\section*{Margin comments: Born charges of a metal and the Drude weight}

\paragraph{Comment 1. What is being claimed.}
Let $e>0$, so that an electron carries $-e$, and let time factors be $e^{-i\omega t}$. The cell has volume $\Omega$, the electrons have density $n$ and mass $m$, and the ions neutralise them. Displace sublattice $\kappa$ by $u_\kappa(t)$, equally in every cell ($q=0$), and hold the macroscopic electric field at zero. The Born charges, in units of $e$, are defined by the total current density of ions and electrons that is linear in the velocities,
\begin{equation}
J_\alpha=\frac{e}{\Omega}\sum_{\kappa\beta}Z^*_{\kappa,\alpha\beta}(\omega)\,\dot u_{\kappa\beta}.
\label{def}
\end{equation}
The first Cartesian index belongs to the current, the second to the displacement. The Drude weight $D$ is defined by the low-frequency conductivity of the clean crystal,
\begin{equation}
\sigma_{\alpha\beta}(\omega)=\frac{D_{\alpha\beta}}{\pi}\,\frac{i}{\omega+i0^+}+\sigma^{\rm reg}_{\alpha\beta}(\omega),\qquad \omega\,\sigma^{\rm reg}\to0 ,
\label{drude}
\end{equation}
so that its real part contains $D\,\delta(\omega)$, with $\omega$ running over the whole real axis. The claim is
\begin{equation}
\frac1\Omega\sum_\kappa Z^*_{\kappa,\alpha\beta}=\frac{m}{\pi e^2}\,D_{\alpha\beta}
\qquad(q\to0\ \text{first, then}\ \omega\to0).
\label{rule}
\end{equation}

\paragraph{Comment 2. Why the order of limits must be stated.}
Take an isotropic metal and a weak potential energy $\phi\,e^{i(qx-\omega t)}$ acting on its electrons. The collisionless Boltzmann equation changes the occupation $f_0(\varepsilon)$ by
\begin{equation}
\delta f=\phi\,\frac{\partial f_0}{\partial\varepsilon}\,\frac{q v_x}{q v_x-\omega}.
\end{equation}
At zero temperature, with Fermi velocity $v_F$ and density of states $N_F$, the density changes by $-N_F\,\phi\,L(s)$, where $s=\omega/(qv_F)$ and
\begin{equation}
L(s)=\frac12\int_{-1}^{1}\frac{\mu\,d\mu}{\mu-s}=1-\frac s2\ln\frac{s+1}{s-1}\qquad(s>1).
\end{equation}
If $q\to0$ at fixed $\omega$, then $s\to\infty$ and $L\to-1/(3s^2)\to0$: the Fermi sea keeps its occupations. If $\omega\to0$ at fixed $q$, then $s\to0$. With $\omega+i0^+$ the integral equals $1+\frac s2\left[\ln\frac{1-s}{1+s}+i\pi\right]$, which tends to 1, and the occupations adjust fully to the potential. Rule \eqref{rule} belongs to the first order, and both derivations below set $q=0$ from the start.

\section*{First derivation: perturbation theory in the bands}

\paragraph{Comment 3. The admixture caused by slow motion.}
Let independent electrons move in a local periodic potential $V$ that depends on the ion positions, with $H=p^2/2m+V$. A $q=0$ displacement conserves the Bloch vector $k$, and in the limit $\omega\to0$ the bands keep their occupations $f_{nk}$. Write $|n\rangle$ for the instantaneous Bloch state of energy $E_n$ at a given $k$. An electron that starts in it acquires amplitudes $c_l$ in the other states at the same $k$. To linear order the Schr\"odinger equation gives
\begin{equation}
i\hbar\dot c_l=(E_l-E_n)c_l-i\hbar\,\dot u_{\kappa\beta}\,\langle l|\partial_{\kappa\beta}n\rangle ,
\end{equation}
where the common phase of $|n\rangle$ has been removed. Hence, for each Fourier component,
\begin{equation}
c_l=\frac{i\hbar\,\langle l|\partial_{\kappa\beta}n\rangle}{E_l-E_n-\hbar\omega}\,\dot u_{\kappa\beta}
\;\longrightarrow\;
\frac{i\hbar\,\langle l|\partial_{\kappa\beta}n\rangle}{E_l-E_n}\,\dot u_{\kappa\beta}\qquad(\omega\to0).
\label{mix}
\end{equation}

\paragraph{Comment 4. Why each charge is finite.}
Put $F^{\kappa\beta}=\partial H/\partial u_{\kappa\beta}$. Then $\langle l|\partial_{\kappa\beta}n\rangle=F^{\kappa\beta}_{ln}/(E_n-E_l)$, and the velocity added by \eqref{mix} is $(2/m)\,{\rm Re}\sum_l p^\alpha_{nl}c_l$. Let $\int_k$ mean $2\int d^3k/(2\pi)^3$ over the Brillouin zone, with spin in the factor 2. With ionic charge $eZ^{\rm ion}_\kappa$,
\begin{equation}
Z^*_{\kappa,\alpha\beta}=Z^{\rm ion}_\kappa\delta_{\alpha\beta}
-\frac{2\hbar\Omega}{m}\int_k\sum_{n}f_{nk}\sum_{l\ne n}
\frac{{\rm Im}\left[p^\alpha_{nl}F^{\kappa\beta}_{ln}\right]}{(E_l-E_n)^2}.
\label{single}
\end{equation}
The numerator changes sign when $n$ and $l$ are exchanged, so pairs of equally occupied states cancel. For a smooth potential the rest is finite if states of different occupation at the same $k$ are separated by a nonzero gap.

There is one more term to dispose of. The instantaneous state itself has velocity $\partial E_n/\hbar\partial k_\alpha$, which may change with $u_\kappa$ even at zero ion speed. Such a current, proportional to $u$ and not to $\dot u$, would give $Z^*$ a part growing as $1/\omega$. With time-reversal symmetry $E_n$ and $f_n$ are even in $k$, the velocity is odd, and the term integrates to zero.

\paragraph{Comment 5. What happens when all sublattices move together.}
Now let every ion move by the same $u$. The states are carried along, $|n(u)\rangle=e^{-ip\cdot u/\hbar}|n\rangle$, so that
\begin{equation}
\langle l|\partial_\beta n\rangle=-\frac i\hbar\,p^\beta_{ln},
\qquad
\sum_\kappa F^{\kappa\beta}=-\frac i\hbar\,[p^\beta,H].
\label{comm}
\end{equation}
The velocity of the carried state does not depend on $u$, since $p$ commutes with the translation; time-reversal symmetry is not needed for the sum. Inserting \eqref{comm} in \eqref{mix} gives $c_l=\dot u_\beta\,p^\beta_{ln}/(E_l-E_n)$, and the electron is dragged with
\begin{equation}
\delta v_\alpha=\frac2m\sum_{l\ne n}\frac{{\rm Re}\left[p^\alpha_{nl}p^\beta_{ln}\right]}{E_l-E_n}\,\dot u_\beta .
\label{drag}
\end{equation}

\paragraph{Comment 6. The drag is a band curvature.}
Change $k$ to $k+\delta k$. In the Hamiltonian for the periodic part of the Bloch state this adds $\hbar\,\delta k\cdot p/m+\hbar^2\delta k^2/2m$, where $p$ acts on the full Bloch states. Second-order perturbation theory gives
\begin{equation}
M^{n}_{\alpha\beta}\equiv\frac{m}{\hbar^2}\frac{\partial^2E_n}{\partial k_\alpha\partial k_\beta}
=\delta_{\alpha\beta}-\frac2m\sum_{l\ne n}\frac{{\rm Re}\left[p^\alpha_{nl}p^\beta_{ln}\right]}{E_l-E_n}.
\label{mass}
\end{equation}
Comparison with \eqref{drag} shows $\delta v=(1-M^n)\,\dot u$. A free electron has $M=1$ and stays behind. The electrons contribute $-e\int_k\sum_nf_n(1-M^n)\dot u$ to the current and the ions $+en\dot u$. Since $\int_k\sum_nf_n=n$,
\begin{equation}
\frac1\Omega\sum_\kappa Z^*_{\kappa,\alpha\beta}=\int_k\sum_nf_{nk}M^n_{\alpha\beta}.
\label{bandsum}
\end{equation}

\paragraph{Comment 7. The same integral is the Drude weight.}
Hold the ions still and apply a uniform field $\mathcal E$. Then $\hbar\dot k=-e\mathcal E$, and the band velocity of each electron changes at the rate $-(e/m)M^n\mathcal E$. The current obeys
\begin{equation}
\dot J_\alpha=\frac{e^2}{m}\int_k\sum_nf_{nk}M^n_{\alpha\beta}\,\mathcal E_\beta .
\end{equation}
Admixture of other bands adds a current whose ratio to $\mathcal E$ stays finite as $\omega\to0$ under the gap condition of Comment 4, so it belongs to $\sigma^{\rm reg}$. With $\dot J=-i\omega J$, comparison with \eqref{drude} gives
\begin{equation}
D_{\alpha\beta}=\frac{\pi e^2}{m}\int_k\sum_nf_{nk}M^n_{\alpha\beta}.
\label{dband}
\end{equation}
Equations \eqref{bandsum} and \eqref{dband} together are \eqref{rule}.

\paragraph{Comment 8. The two limiting cases.}
For free electrons $M=1$, hence $D=\pi e^2n/m$ and the sum in \eqref{bandsum} is $n$. For filled bands $M$ is the second derivative of a function periodic in $k$; its integral over the zone vanishes, and $\sum_\kappa Z^*_\kappa=0$, the acoustic sum rule.

\section*{Second derivation: ride with the lattice}

\paragraph{Comment 9. A moving lattice is a vector potential.}
This route uses no bands and admits interactions. Let
\begin{equation}
H(t)=\sum_i\left[\frac{p_i^2}{2m}+V(r_i-u(t))\right]+W,
\end{equation}
where the electron--electron energy $W$ depends on the separations $r_i-r_j$ and leaves out the macroscopic field. Write the state as $\psi=T\chi$ with $T=e^{-iP\cdot u/\hbar}$ and total momentum $P=\sum_ip_i$. Because $T^\dagger r_iT=r_i+u$ and $-i\hbar\,T^\dagger\dot T=-\dot u\cdot P$, the state $\chi$ evolves with
\begin{equation}
H'=\sum_i\left[\frac{(p_i-m\dot u)^2}{2m}+V(r_i)\right]+W-\frac{N m\dot u^2}{2},
\label{comoving}
\end{equation}
for $N$ electrons. The last term is a number and affects the phase alone. In a vector potential $A$ the kinetic energy of a charge $-e$ is $(p+eA)^2/2m$. The moving frame thus contains a resting lattice and
\begin{equation}
A=-\frac{m}{e}\,\dot u,\qquad \mathcal E_{\rm eff}=-\dot A=\frac me\,\ddot u .
\end{equation}
The force $-e\mathcal E_{\rm eff}=-m\ddot u$ is the inertial force, which confirms the sign.

\paragraph{Comment 10. Return to the laboratory current.}
The laboratory velocity is $p_i/m=(p_i-m\dot u)/m+\dot u$. The first part is the velocity in the moving frame, and its linear response to $\mathcal E_{\rm eff}$ is the conductivity of the resting crystal. The second part gives the current $-en\dot u$, which the ions cancel. What remains is
\begin{equation}
J=\sigma(\omega)\,\frac me\,\ddot u=-i\omega\,\frac me\,\sigma(\omega)\,\dot u .
\end{equation}
By definition \eqref{def},
\begin{equation}
\frac1\Omega\sum_\kappa Z^*_{\kappa,\alpha\beta}(\omega)=-\frac{i\omega m}{e^2}\,\sigma_{\alpha\beta}(\omega).
\label{anyw}
\end{equation}
This holds at any frequency within linear response. As $\omega\to0$, \eqref{drude} gives $-i\omega\sigma\to D/\pi$, and \eqref{rule} follows. Without a Drude pole the right side vanishes, which is the acoustic sum rule again.

\paragraph{Comment 11. A solvable check of sign and factor.}
Bind each electron to its own site by a spring of frequency $\omega_0$, and shake the sites. The mean position obeys $\ddot x=-\omega_0^2(x-u)$, so $x=\omega_0^2u/(\omega_0^2-\omega^2)$. Counting ions and electrons directly,
\begin{equation}
\frac1\Omega\sum_\kappa Z^*_\kappa=n\left(1-\frac{\omega_0^2}{\omega_0^2-\omega^2}\right)=-\frac{n\,\omega^2}{\omega_0^2-\omega^2}.
\end{equation}
The conductivity of the same system with resting sites is $\sigma=-i\omega ne^2/[m(\omega_0^2-\omega^2)]$, and \eqref{anyw} returns the same expression. Letting $\omega\to0$ at fixed $\omega_0$ gives 0, the insulator. Setting $\omega_0=0$ first gives $n$, the free carriers.

\paragraph{Comment 12. Where the clean limit enters.}
Suppose scatterers that move with the lattice replace the pole by $\sigma=(D/\pi)\,\tau/(1-i\omega\tau)$. Then \eqref{anyw} becomes
\begin{equation}
\frac1\Omega\sum_\kappa Z^*_\kappa(\omega)=\frac{mD}{\pi e^2}\;\frac{(\omega\tau)^2-i\omega\tau}{1+(\omega\tau)^2}.
\end{equation}
At fixed $\tau$ this vanishes as $\omega\to0$: collisions have time to bring the electrons along. Rule \eqref{rule} requires $\tau\to\infty$ before $\omega\to0$.

The real part climbs from near zero towards the clean value $mD/(\pi e^2)$, reaching half of it at $\omega\tau=1$, where the imaginary part is largest in magnitude. The curves show the two parts of $\Omega^{-1}\sum_\kappa Z^*_\kappa(\omega)$, divided by that clean value, against $\omega\tau$; in this form they depend on no other parameter.

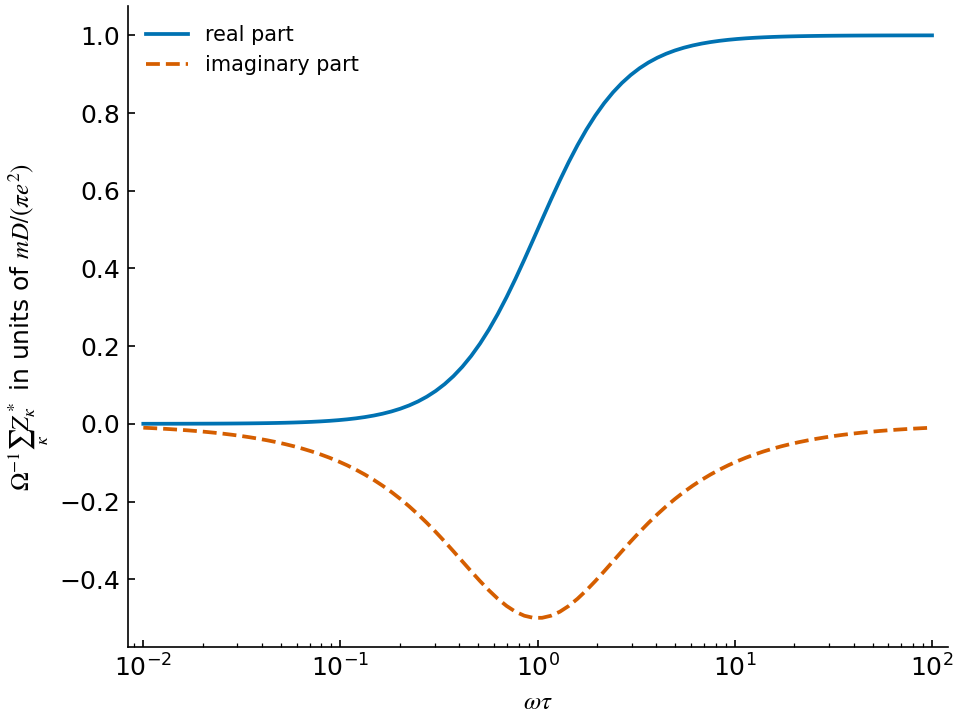

\section*{A nearly free electron check}

\paragraph{Comment 13. One ion per cell, so the sum is the charge.}
Consider a model metal at zero temperature: a body-centred cubic lattice with one conduction electron per primitive cell. Its cubic edge is assumed to be $a=$ 4 \AA. The potential has Fourier components of assumed size $U=$ 0.2 eV on the twelve shortest reciprocal vectors, of length $G=2\pi\sqrt2/a$, and none elsewhere. With $n=2/a^3$ the free Fermi wave vector is $k_F=(3\pi^2n)^{1/3}$. Measure wave vectors in $G/2$ and energies in $\hbar^2(G/2)^2/2m$, and call the scaled Fermi wave vector and coupling $\kappa_F$ and $w$. Here $\kappa_F=$ 0.877 and $w=$ 0.0425.

One pair $\pm G$ shifts a state, whose scaled component along $G$ is $x$, by
\begin{equation}
\delta E=-\frac{w^2}{4(1-x)}-\frac{w^2}{4(1+x)}=-\frac{w^2}{2(1-x^2)}.
\label{shift}
\end{equation}
Inside the Fermi sphere the smallest energy denominator is $4(1-\kappa_F)$, and $w$ is 0.0867 of it.

\paragraph{Comment 14. The average of the curvature.}
In scaled units $M=\frac12\partial^2E/\partial x^2$ along $G$. The distortion of the Fermi surface does not enter at order $w^2$, because $M=1$ everywhere at zeroth order and $n$ is fixed. The pair therefore lowers the average of $M$ along its own direction by $w^2C$, where integration by parts over the sphere gives
\begin{equation}
C=\frac{3}{8\kappa_F^3}\int_{-\kappa_F}^{\kappa_F}(\kappa_F^2-x^2)\,\frac{d^2}{dx^2}\frac{1}{2(1-x^2)}\,dx
=\frac{3}{4\kappa_F^3}\left[\frac{\kappa_F}{1-\kappa_F^2}-{\rm artanh}\,\kappa_F\right].
\label{cc}
\end{equation}
For unit vectors $\hat g$ along the six pairs, $\sum\hat g_\alpha\hat g_\beta=2\delta_{\alpha\beta}$. Thus, through order $w^2$,
\begin{equation}
Z^*_{\alpha\beta}=(1-2w^2C)\,\delta_{\alpha\beta},\qquad D_{\alpha\beta}=\frac{\pi e^2n}{m}\,Z^*_{\alpha\beta}.
\end{equation}
The model has $C=$ 2.72 and $Z^*=$ 0.9902. On average its electrons follow the ions with 0.98 per cent of the ionic velocity. Expressed as a plasma energy, its Drude weight is $\hbar\sqrt{D/(\pi\varepsilon_0)}=$ 6.53 eV.

\section*{What each route assumes}

\paragraph{Comment 15. Shared premises.}
Both routes take a neutral cell, kinetic energy $p^2/2m$, a local potential that moves rigidly with the ions, small displacements, $q=0$ and no macroscopic field. Locality makes $p/m$ the velocity. If the potential contained $p$, the velocity would have a further term, and neither \eqref{mass} nor the reading of \eqref{comoving} as a vector potential would follow as written.

\paragraph{Comment 16. Premises of the band route.}
It takes independent electrons without collisions, and a nonzero gap between differently occupied states at the same $k$, with $\hbar\omega$ tending to zero below that gap. Time-reversal symmetry is used for the individual charges. In return, the route gives each $Z^*_\kappa$ through \eqref{single} and shows which band curvature makes up the sum.

\paragraph{Comment 17. Premises of the moving-frame route.}
It takes interactions that depend on electron separations, and scatterers that all travel with the lattice. The step to $\omega\to0$ takes the pole form \eqref{drude}. The route needs neither bands nor gaps, and it yields \eqref{anyw} at finite frequency. It determines the sum of the charges and leaves their division among the sublattices open.